# Which effective mass belongs to the modal stiffness of a soft silicon cantilever?

**Question**

I am modelling a soft silicon cantilever for magnetic resonance force detection as one mass on one spring. Its static tip stiffness is 0.1 mN/m, its width is 5 µm and its thickness is 100 nm. The tip carries no magnet yet.

My notes contain two masses, $m/4$ and $33m/140$, and two stiffnesses, $3EI/L^3$ and $\lambda_1^4EI/(4L^3)$. I combined the second stiffness with the second mass, and the frequency came out above Rayleigh's upper bound, so something is wrong. Which line is at fault, and how large is the error for my beam? And how do the modal stiffnesses add up to the static one?

---

**Answer**

The modal stiffness $k_1=\lambda_1^4EI/(4L^3)$ belongs with $m/4$. The mass $33m/140$ belongs with the static stiffness $3EI/L^3$. Your combination makes the frequency too high by the factor $\sqrt{35/33}$. The modes share the static tip compliance as springs in series do:

$$\sum_{n=1}^{\infty}\frac1{k_n}=\frac{L^3}{3EI},\qquad \sum_{n=1}^{\infty}\frac1{\lambda_n^4}=\frac1{12}.$$

## Conventions and the model beam

The beam is uniform, with length $L$, total mass $m$ and bending stiffness $EI$. It is clamped at $x=0$ and free at $x=L$. I use Euler–Bernoulli theory with small deflections, no axial tension and no tip mass. Damping enters in the last section. The position is $\xi=x/L$, a prime means $d/d\xi$, and all integrals over $\xi$ run from 0 to 1. Masses and stiffnesses refer to the tip displacement.

For numbers, let the beam lie along [100] with stress along its axis alone. Then

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $E=$ 130 GPa. With width $b$ and thickness $d$, $I=bd^3/12$. The static stiffness $k_s=3EI/L^3$ then fixes the length, $L=(3EI/k_s)^{1/3}=$ 118 µm. An assumed density of 2300 kg/m³ gives $m=$ 1.35 × 10⁻¹³ kg. The frequencies below are those of this model beam.

## The wrong attempt

**This attempt is wrong, and so is its final frequency.**

*Step 1.* The first mode has $\lambda_1=$ 1.8751 and the stiffness

$$k_1=\frac{\lambda_1^4EI}{4L^3}.$$

*Step 2.* A static tip load bends the beam into the shape $s(\xi)=\xi^2(3-\xi)/2$, with $s(1)=1$. Moving in this shape, the beam has the effective mass

$$M_s=m\int s^2\,d\xi=\frac{33}{140}m.$$

*Step 3 (wrong).* The first mode is an oscillator with stiffness $k_1$ and mass $M_s$.

*Step 4 (wrong result).* Hence

$$\omega_{\rm w}^2=\frac{k_1}{M_s}=\frac{35}{33}\,\lambda_1^4\frac{EI}{mL^3},$$

which gives $f_{\rm w}=\omega_{\rm w}/2\pi=$ 9.049 kHz.

## The symptom

Rayleigh's principle applies to every nonzero shape $u$ with $u(0)=u'(0)=0$ and finite bending energy. It states

$$\omega_1^2\le\frac{EI}{mL^3}\,\frac{\int u''^2\,d\xi}{\int u^2\,d\xi}.$$

Insert the static shape. Since $s''=3(1-\xi)$, the upper integral is 3 and the lower one is $33/140$, so

$$\omega_1^2\le\frac{140}{11}\,\frac{EI}{mL^3}.$$

In units of $EI/(mL^3)$ the bound is 12.73, whereas the attempt gives 13.11. A value above an upper bound for $\omega_1^2$ cannot be $\omega_1^2$.

## The faulty line

Step 3 is the faulty line. Let the beam move in one shape, $w=q(t)\,u(\xi)$ with $u(1)=1$. Its kinetic energy $T$ and bending energy $V$ are

$$T=\tfrac12\Big(m\int u^2\,d\xi\Big)\dot q^2,\qquad V=\tfrac12\Big(\frac{EI}{L^3}\int u''^2\,d\xi\Big)q^2.$$

The two brackets are the mass and the stiffness, and both contain the same $u$. Step 3 takes the mass from the static shape $s$ and the stiffness from the first mode shape. Steps 1 and 2 are each correct for their own shape.

## The mended derivation

**Modes.** Put $w=\phi(\xi)\cos\omega t$ into the beam equation. This gives

$$\phi''''=\lambda^4\phi,\qquad \omega^2=\lambda^4\frac{EI}{mL^3},$$

with $\phi(0)=\phi'(0)=0$ at the clamp and $\phi''(1)=\phi'''(1)=0$ at the free end. The solutions that meet the clamp conditions and $\phi''(1)=0$ are multiples of

$$\phi=\cosh\lambda\xi-\cos\lambda\xi-\frac{\cosh\lambda+\cos\lambda}{\sinh\lambda+\sin\lambda}\,(\sinh\lambda\xi-\sin\lambda\xi).$$

The remaining condition $\phi'''(1)=0$ becomes $1+\cos\lambda\cosh\lambda=0$. Its positive roots in ascending order are $\lambda_n$.

**Bending energy.** Multiply $\phi''''=\lambda^4\phi$ by $\phi$ and integrate by parts twice. The boundary terms vanish, which leaves

$$\int\phi''^2\,d\xi=\lambda^4\int\phi^2\,d\xi.$$

**Mean square.** Now multiply the same equation by $\xi\phi'$ and integrate. On the left, integration by parts and the boundary conditions give

$$\int\xi\phi'\phi''''\,d\xi=-\int\phi'\phi'''\,d\xi-\int\xi\phi''\phi'''\,d\xi=\Big(1+\frac12\Big)\int\phi''^2\,d\xi.$$

On the right,

$$\lambda^4\int\xi\phi\phi'\,d\xi=\frac{\lambda^4}{2}\Big(\phi(1)^2-\int\phi^2\,d\xi\Big).$$

Replace $\int\phi''^2\,d\xi$ by $\lambda^4\int\phi^2\,d\xi$ and divide by $\lambda^4$:

$$\frac32\int\phi^2\,d\xi=\frac12\phi(1)^2-\frac12\int\phi^2\,d\xi
\quad\Longrightarrow\quad
\int\phi^2\,d\xi=\frac{\phi(1)^2}{4}.$$

The mode number has dropped out. The result also shows that $\phi(1)\ne0$, so each mode can be scaled by its tip displacement.

**Mass and stiffness.** Set $u=\phi_n/\phi_n(1)$ in both energy brackets. Every flexural mode then has

$$m_n=\frac m4,\qquad k_n=\frac{\lambda_n^4EI}{4L^3},\qquad \frac{k_n}{m_n}=\lambda_n^4\frac{EI}{mL^3}=\omega_n^2.$$

For the first mode this replaces Step 3, and the frequency is $f_1=$ 8.786 kHz.

**Static compliance.** For two different modes, integration by parts gives $(\lambda_n^4-\lambda_j^4)\int\phi_n\phi_j\,d\xi=0$. Their shapes are therefore orthogonal, and so are their second derivatives. A tip force $F$ does the work $F\sum_n q_n$, so each tip coordinate obeys

$$\frac m4\,\ddot q_n+k_nq_n=F.$$

At rest, $q_n=F/k_n$. To sum these deflections, define the static response $G(\xi,\eta)$ to a point load at $\eta$ by $\partial_\xi^4G=\delta(\xi-\eta)$ with the clamped and free end conditions. It is

$$G(\xi,\eta)=\frac{\xi^2(3\eta-\xi)}6\quad(\xi\le\eta),$$

and it is symmetric in its arguments. It is continuous and positive, in the sense that any load does nonnegative work on its own static deflection. Its eigenfunctions are $\phi_n$ with eigenvalues $1/\lambda_n^4$. Mercer's theorem therefore gives the uniformly convergent series

$$G(\xi,\eta)=\sum_{n=1}^{\infty}\frac{\phi_n(\xi)\phi_n(\eta)}{\lambda_n^4\int\phi_n^2\,d\xi}.$$

At $\xi=\eta=1$ the left side is $1/3$, and the mean-square result turns the right side into $\sum_n4/\lambda_n^4$. Thus

$$\sum_{n=1}^{\infty}\frac1{\lambda_n^4}=\frac1{12},\qquad \sum_{n=1}^{\infty}\frac1{k_n}=\frac{4L^3}{EI}\cdot\frac1{12}=\frac{L^3}{3EI}=\frac1{k_s}.$$

There is a check that does not use the factor $1/4$. Set $\eta=\xi$ in the series and integrate over $\xi$. The right side becomes $\sum_n1/\lambda_n^4$, and the left side is $\int\xi^3/3\,d\xi=1/12$.

The first mode supplies the fraction $k_s/k_1=12/\lambda_1^4$ of the static compliance, which is 97.1 percent. The higher modes supply the rest, so $k_1$ is larger than $k_s$.

## The size of the error for your beam

All terms of the sum rule are positive, so $1/\lambda_1^4<1/12$. Together with Rayleigh's bound this encloses the first mode:

$$12<\lambda_1^4\le\frac{140}{11}.$$

The four possible pairings of your stiffnesses and masses compare as follows.

| Stiffness | Mass | $\omega^2$ in units of $EI/(mL^3)$ | Frequency (kHz) | Meaning |
|---|---|---|---|---|
| $k_s$ | $m/4$ | 12 | 8.657 | lower bound from the sum rule |
| $k_1$ | $m/4$ | 12.36 | 8.786 | first mode |
| $k_s$ | $33m/140$ | 12.73 | 8.915 | Rayleigh's upper bound |
| $k_1$ | $33m/140$ | 13.11 | 9.049 | wrong combination |

**Frequency.** The wrong combination is too high by 262 Hz, or 2.99 percent. The relative error follows from $\omega_{\rm w}^2/\omega_1^2=35/33$, which contains neither the elastic constants nor the assumed density.

**A phantom tip mass.** Suppose you measure $f_1$ on the bare beam and explain the shortfall from $f_{\rm w}$ by a point mass $M$ at the tip. Your fit then reads $\omega_1^2=k_1/(33m/140+M)$, and it returns

$$M=\frac m4-\frac{33m}{140}=\frac m{70}.$$

For the model beam this is 1.93 × 10⁻¹⁵ kg, assigned to a magnet that is not there.

**Lost response.** Add the damping term $(m/4)(\omega_1/Q)\dot q_1$ to the equation of the first mode, with an assumed quality factor $Q=$ 10000. A tip force of amplitude $F_0$ and angular frequency $\omega$ then produces the first-mode amplitude

$$|q_1|=\frac{F_0/k_1}{\sqrt{(1-\omega^2/\omega_1^2)^2+\omega^2/(Q\omega_1)^2}}.$$

At $\omega_1$ this equals $QF_0/k_1$. If the force is modulated at $f_{\rm w}$ instead, $\omega^2/\omega_1^2=35/33$ and the amplitude is 16.5 $F_0/k_1$. That is 0.165 percent of the amplitude at $f_1$. Pairing $k_1$ with $m/4$ puts the modulation back on the first mode.

The two response curves merge at large detuning, although their plateaus close to $f_1$ lie far apart. They show the first-mode amplitude in units of $F_0/k_1$ against the detuning $f-f_1$ of the force above resonance, for the model beam with $Q=$ 10000 and, for comparison, $Q=$ 1000. At the marked detuning $f_{\rm w}-f_1$ the higher quality factor brings no visible gain.

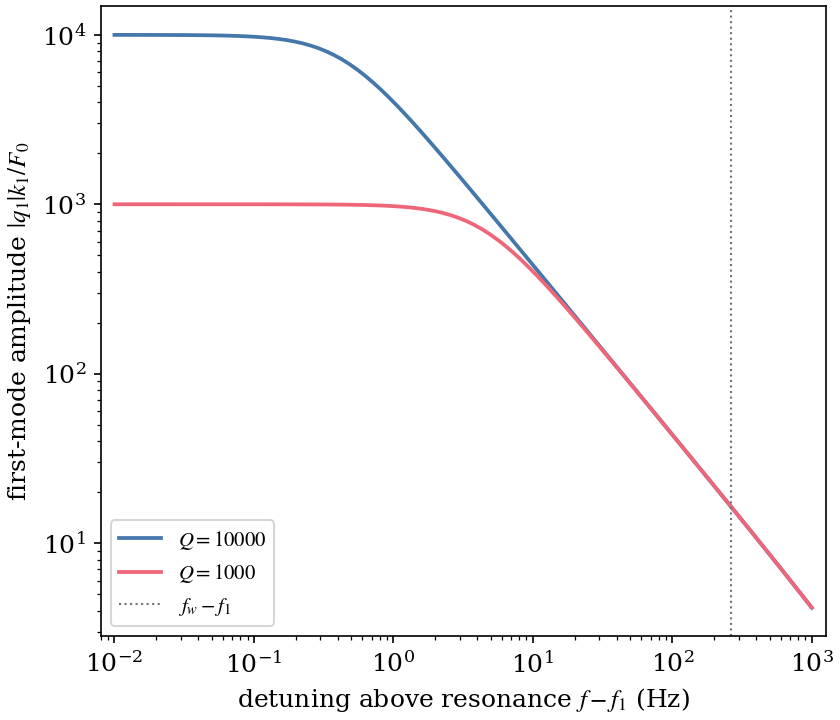

